# Hill's determinant at a band gap: a second-order trap

## Model and formula

An electron in a model metal line moves normal to lattice planes of assumed spacing $d=$ 0.4 nm. Its potential is $V(z)=2V_1\cos(2\pi z/d)+2V_2\cos(4\pi z/d)$, with assumed Fourier components $V_1=$ 0.25 eV and $V_2=$ −0.01 eV. Energies $E$ are counted from the mean potential. With $x=\pi z/d$ and $\varepsilon=\pi^2\hbar^2/(2m_ed^2)$, the Schrödinger equation becomes Hill's equation

$$y''+\Big(t_0+2\sum_{n\ge1}t_n\cos 2nx\Big)y=0,\qquad t_0=\frac{E}{\varepsilon},\quad t_n=-\frac{V_n}{\varepsilon}.$$

Here $\varepsilon=$ 2.35 eV, $t_1=$ −0.106 and $t_2=$ 0.00425; all other $t_n$ with $n\ge1$ vanish.

Insert $y=e^{i\nu x}\sum_k c_ke^{2ikx}$, where $\nu$ is the characteristic exponent:

$$[(\nu+2k)^2-t_0]\,c_k=\sum_{m\ne k}t_{|k-m|}c_m. \tag{1}$$

Let $a=\sqrt{t_0}$ be no integer. Divide each row by its bracket and call the determinant of the resulting system $D(\nu)$. It is even in $\nu$, has period 2, tends to 1 for $|\mathrm{Im}\,\nu|\to\infty$, and has at most simple poles, at $\nu=\pm a+2k$. By Liouville's theorem it therefore equals 1 plus a multiple of

$$\cot\frac{\pi(\nu-a)}2-\cot\frac{\pi(\nu+a)}2=\frac{\sin\pi a}{\sin^2(\pi\nu/2)-\sin^2(\pi a/2)}.$$

Fix the multiple at $\nu=0$, write $\Delta(0)=D(0)$, and set $D(\nu)=0$ for a nontrivial solution:

$$\boxed{\sin^2\frac{\pi\nu}2=\Delta(0)\,\sin^2\frac{\pi\sqrt{t_0}}2}\tag{2}$$

The left side is $(1-\cos\pi\nu)/2$, and $2\cos\pi\nu$ is the trace of the matrix that carries solutions over one period. This trace is an entire function of $t_0$, so (2) extends to integer $a$ as a limit.

For small $t_n$, write $\Delta(0)=\det(1+A)$ with $A_{km}=-t_{|k-m|}/(4k^2-t_0)$ for $k\neq m$ and zero diagonal. The second-order term is $-\tfrac12\mathrm{tr}A^2$. Partial fractions give

$$\sum_{k=-\infty}^{\infty}\frac1{(4k^2-t_0)(4(k+n)^2-t_0)}=-\frac{\pi\cot(\pi a/2)}{4a(n^2-t_0)},$$

and hence

$$\Delta_2(0)=1+\frac{\pi\cot(\pi\sqrt{t_0}/2)}{4\sqrt{t_0}}\sum_{n\ge1}\frac{t_n^2}{n^2-t_0}. \tag{3}$$

## Wrong attempt: the gap near $t_0=4$

**This calculation is wrong.** It seeks the gap near $E=4\varepsilon$, where $\sin^2(\pi\nu/2)<0$ makes $\nu$ complex.

Put $t_0=4+\delta$ and insert (3) into (2). For small $\delta$, $\sin^2(\pi a/2)\approx\pi^2\delta^2/64$ and $\sin\pi a\approx\pi\delta/4$, so

$$\sin^2\frac{\pi\nu}2\approx\frac{\pi^2}{64}\Big(\delta^2-\frac{t_1^2}{3}\delta-t_2^2\Big). \tag{4, wrong}$$

"The terms left out of $\Delta(0)$ are of higher order in $t_n$, so they are smaller." The zeros of (4) are then taken as gap edges:

$$\delta=\frac{t_1^2}6\pm\sqrt{t_2^2+\frac{t_1^4}{36}}.$$

The resulting gap is 21.9 meV wide. **This answer is wrong.**

## The symptom

The expansion presumes that the correction to 1 in (3) is small. At the middle of the claimed gap, $\delta=t_1^2/6$, the correction is −7.09, larger in magnitude than the 1 it should correct.

A second sign is that (4) contains $t_2$ only as a square, so reversing $V_2$ would leave the gap unchanged. Diagonalising (1) at $\nu=0$ with the waves $k=-9,\dots,9$ gives 6.69 meV for the stated $V_2$ and 33.3 meV for the reversed sign.

## The faulty line

The faulty line is the quoted one: "The terms left out … are smaller."

At $t_0=4n^2$ with $n\ge1$, the two rows $k=\pm n$ of $\Delta(0)$ both contain the divisor $4n^2-t_0$. Terms of higher order in the couplings can thus carry a double pole, which cancels the double zero of $\sin^2(\pi\sqrt{t_0}/2)$ and leaves a finite contribution.

Near $t_0=4$, let $\delta$ and $t_2$ be of order $t_1^2$. Every term kept in (4) is then of order $t_1^4$. Contributions proportional to $t_1^2t_2$ and $t_1^4$ have this same order, yet truncation discards them.

## Mended derivation

Keep the two resonant waves $k=\pm1$ and eliminate the others from (1). Let $t_1$ be small, with $\delta$, $t_2$ and $\nu$ of order $t_1^2$. To leading order, rows 0 and $\pm2$ give

$$c_0=-\frac{t_1}{4}(c_1+c_{-1}),\qquad c_{\pm2}=\frac{t_1}{12}c_{\pm1}.$$

Rows $\pm1$ read, to order $t_1^2$,

$$(\pm4\nu-\delta)c_{\pm1}=t_1c_0+t_1c_{\pm2}+t_2c_{\mp1}.$$

Substitution yields

$$\Big(\pm4\nu-\delta+\frac{t_1^2}{6}\Big)c_{\pm1}=g\,c_{\mp1},\qquad g=t_2-\frac{t_1^2}{4}.$$

The effective coupling $g$ joins the direct path through $t_2$ to the two-step path through wave 0. A nontrivial pair $c_{\pm1}$ requires

$$16\nu^2=\Big(\delta-\frac{t_1^2}{6}\Big)^2-g^2.$$

Since $\nu$ is small, $\sin^2(\pi\nu/2)\approx\pi^2\nu^2/4$, and

$$\sin^2\frac{\pi\nu}2\approx\frac{\pi^2}{64}\left[\Big(\delta-\frac{t_1^2}{6}\Big)^2-\Big(t_2-\frac{t_1^2}{4}\Big)^2\right]. \tag{5}$$

Subtracting (4) from (5) exposes what the truncation lost:

$$\frac{\pi^2}{64}\Big(\frac{t_1^2t_2}{2}-\frac{5t_1^4}{144}\Big).$$

The gap edges are $\delta=t_1^2/6\pm|g|$. In energy, the width is

$$\boxed{E_g=2\varepsilon|g|=\left|2V_2+\frac{V_1^2}{2\varepsilon}\right|}$$

For the assumed components the two terms have opposite signs, so they partly cancel.

The mended gap closes at $V_2=-V_1^2/(4\varepsilon)=$ −6.65 meV and nearly coincides with the numerical one, whereas the truncated gap is symmetric in $V_2$ and never closes. The figure shows the three widths against $V_2$, with $V_1=$ 0.25 eV and $d=$ 0.4 nm held fixed.

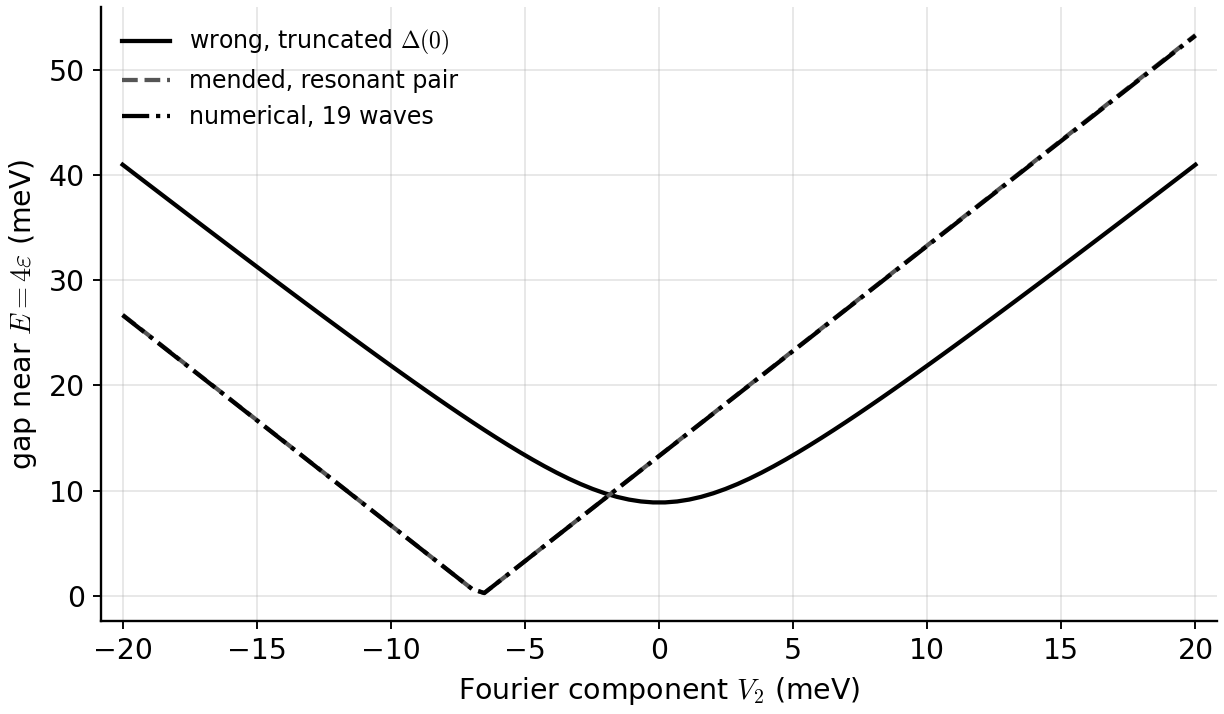

## Size of the error

At mid-gap, $\nu=i\kappa$ with $\kappa>0$, and the decaying solution has the envelope $e^{-\kappa x}=e^{-\pi\kappa z/d}$. Its decay length is $d/(\pi\kappa)$, where (5) gives $\kappa=|g|/4$ and (4) gives $\kappa=\tfrac14\sqrt{t_2^2+t_1^4/36}$.

The last row of the table takes the gap from the diagonalisation above. Its decay length comes from (2), with $\Delta(0)$ evaluated as a determinant over the same waves at $\delta=t_1^2/6$.

| Calculation | Gap (meV) | Decay length (nm) |
|---|---:|---:|
| Wrong: truncated $\Delta(0)$ | 21.9 | 109 |
| Mended: resonant pair | 6.70 | 357 |
| Numerical, waves $-9$ to $9$ | 6.69 | 357 |

In this model, the slip overstates the gap by 15.2 meV, a factor of 3.26 relative to the mended result. It shortens the predicted decay length by the same factor, because in both calculations the decay length is inversely proportional to the gap.